# Does feeding a self-inhibited TEOS reaction faster make the film grow faster?

**Question.** I model isothermal oxide deposition from TEOS with a dual-site mechanism: an adsorbed molecule decomposes with the help of a vacant neighbouring site. The rate per area is

$$r=\frac{kC_s}{(1+KC_s)^2},$$

where $C_s$ is the TEOS concentration at the surface. A film coefficient $h$ supplies TEOS from the bulk concentration $C_b$.

My assumed model parameters are $k$ = 1 m/s, $K$ = 1000 m³/mol and $h$ = 0.01 m/s. The partial pressure is high enough that $C_b$ = 0.02 mol/m³. The film is growing in the slowest steady state. What happens to the growth rate if I make one of these changes, starting from that state each time?

- **A:** raise $h$ to 0.011 m/s
- **B:** lower $h$ to 0.008 m/s
- **C:** raise $C_b$ to 0.022 mol/m³
- **D:** lower $C_b$ to 0.007 mol/m³

---

**Answer.** In this model, more supply (A, C) slows the film and less supply (B, D) speeds it up. I take the growth rate as proportional to $r$, with $k$, $K$ and the temperature fixed.

## The criterion

In steady state, $h(C_b-C_s)=r$. With $U=KC_b$ and $u=KC_s$, this becomes

$$\frac{k}{h}=F(u),\qquad F(u)=\frac{(U-u)(1+u)^2}{u}.$$

The slope is

$$F'(u)=-\frac{(1+u)(2u^2-Uu+U)}{u^2},$$

so the turning points are

$$u_\pm=\frac{U\pm\sqrt{U^2-8U}}{4}.$$

They are real and distinct for $U>8$. In that case $F$ falls from infinity to a minimum at $u_-$, rises to a maximum at $u_+$, then falls to zero at $u=U$. Three steady states therefore exist exactly when $U>8$ and $F(u_-)<k/h<F(u_+)$.

Here $U$ = 20, the window runs from 75.8 to 122, and $k/h$ = 100. The three states are:

| State | $u$ | $r$ in mol/(m² s) |
|---|---:|---:|
| fast | 0.367 | 1.96 × 10⁻⁴ |
| middle | 4 | 1.60 × 10⁻⁴ |
| slow | 13.6 | 6.37 × 10⁻⁵ |

To follow a change, let the TEOS inventory near the surface increase with $C_s$. Supply minus consumption is

$$h(C_b-C_s)-r=\frac{h}{K}\,\frac{u}{(1+u)^2}\left[F(u)-\frac{k}{h}\right].$$

Thus $u$ rises where $F>k/h$ and falls where $F<k/h$. The two outer states are stable and the middle one is unstable.

## Prediction by reasoning

**A and C: more supply.** Both changes make $F>k/h$ at the old slow state, so $u$ rises. The slow state has $u>u_+>2$, while $u/(1+u)^2$ decreases for $u>1$. The extra TEOS occupies vacant sites that the reaction needs, and the rate drops.

For the size, define

$$a=\frac{u-1}{u(1+u)},\qquad b=\frac1{U-u}.$$

Differentiating $\ln F(u)=\ln(k/h)$ and $\ln r$ gives

$$\frac{\partial\ln r}{\partial\ln h}=-\frac{a}{b-a},\qquad
\frac{\partial\ln r}{\partial\ln C_b}=-\frac{abU}{b-a}.$$

On the slow branch $F'<0$, so $b>a>0$ and both responses are negative. Their values are −0.676 and −2.12. The second is larger in magnitude by the factor $bU=U/(U-u)>1$. Using these slopes as constant exponents, I estimate that the rate is multiplied by 0.938 in A and by 0.817 in C.

**B: less flow supply.** Now $k/h$ = 125, above the upper edge of the window. The slow state has disappeared, so $u$ falls to the one remaining state, which lies below $u_-$. Since $r=h(C_b-C_s)$, the new rate lies between $h(C_b-u_-/K)$ and $hC_b$. Relative to the old rate, that is a factor between 2.37 and 2.51.

**D: much less TEOS.** Now $U$ = 7, below 8, so there is one steady state whatever $k/h$ is. At $u=1/10$, $F$ = 83.5, which is less than $k/h$. Because $F$ decreases throughout, the steady state has $u<1/10$. The rate factor must lie between 1.08 and 1.10: an increase, despite the leaner gas.

## Check by calculation

Solving $F(u)=k/h$ for each changed condition gives:

| Change | New $u$ | New $r$ in mol/(m² s) | New rate / old rate |
|---|---:|---:|---:|
| A: $h$ up | 14.5 | 6.03 × 10⁻⁵ | 0.947 |
| B: $h$ down | 0.245 | 1.58 × 10⁻⁴ | 2.48 |
| C: $C_b$ up | 16.7 | 5.34 × 10⁻⁵ | 0.839 |
| D: $C_b$ down | 0.0808 | 6.92 × 10⁻⁵ | 1.09 |

The signs agree with the reasoning, and B and D fall within their predicted bounds.

Change B also leaves a memory. If you restore $h$ to 0.01 m/s afterwards, three states exist again, but $u$ starts below $u_-$ and settles in the fast state. The original settings then give 3.08 times the original growth rate.

The curve $F(u)$ meets the original $k/h$ line three times but the line for change B only once, at small $u$. It is drawn for $U$ = 20, with $h$ = 0.01 m/s for the original line and 0.008 m/s for change B. From the single crossing on the upper line, restoring $h$ makes $u$ rise to the leftmost crossing on the lower line, the fast state.

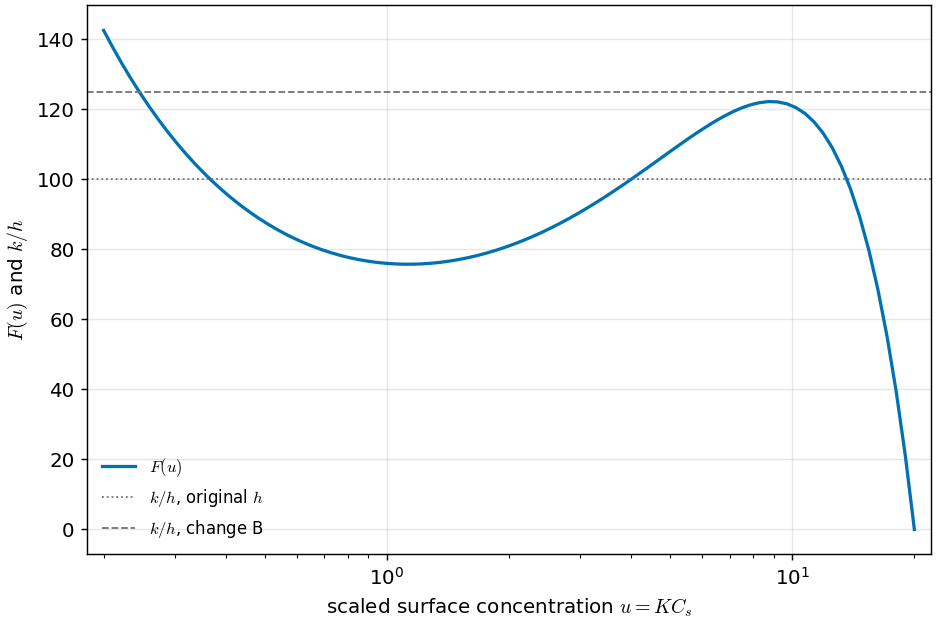

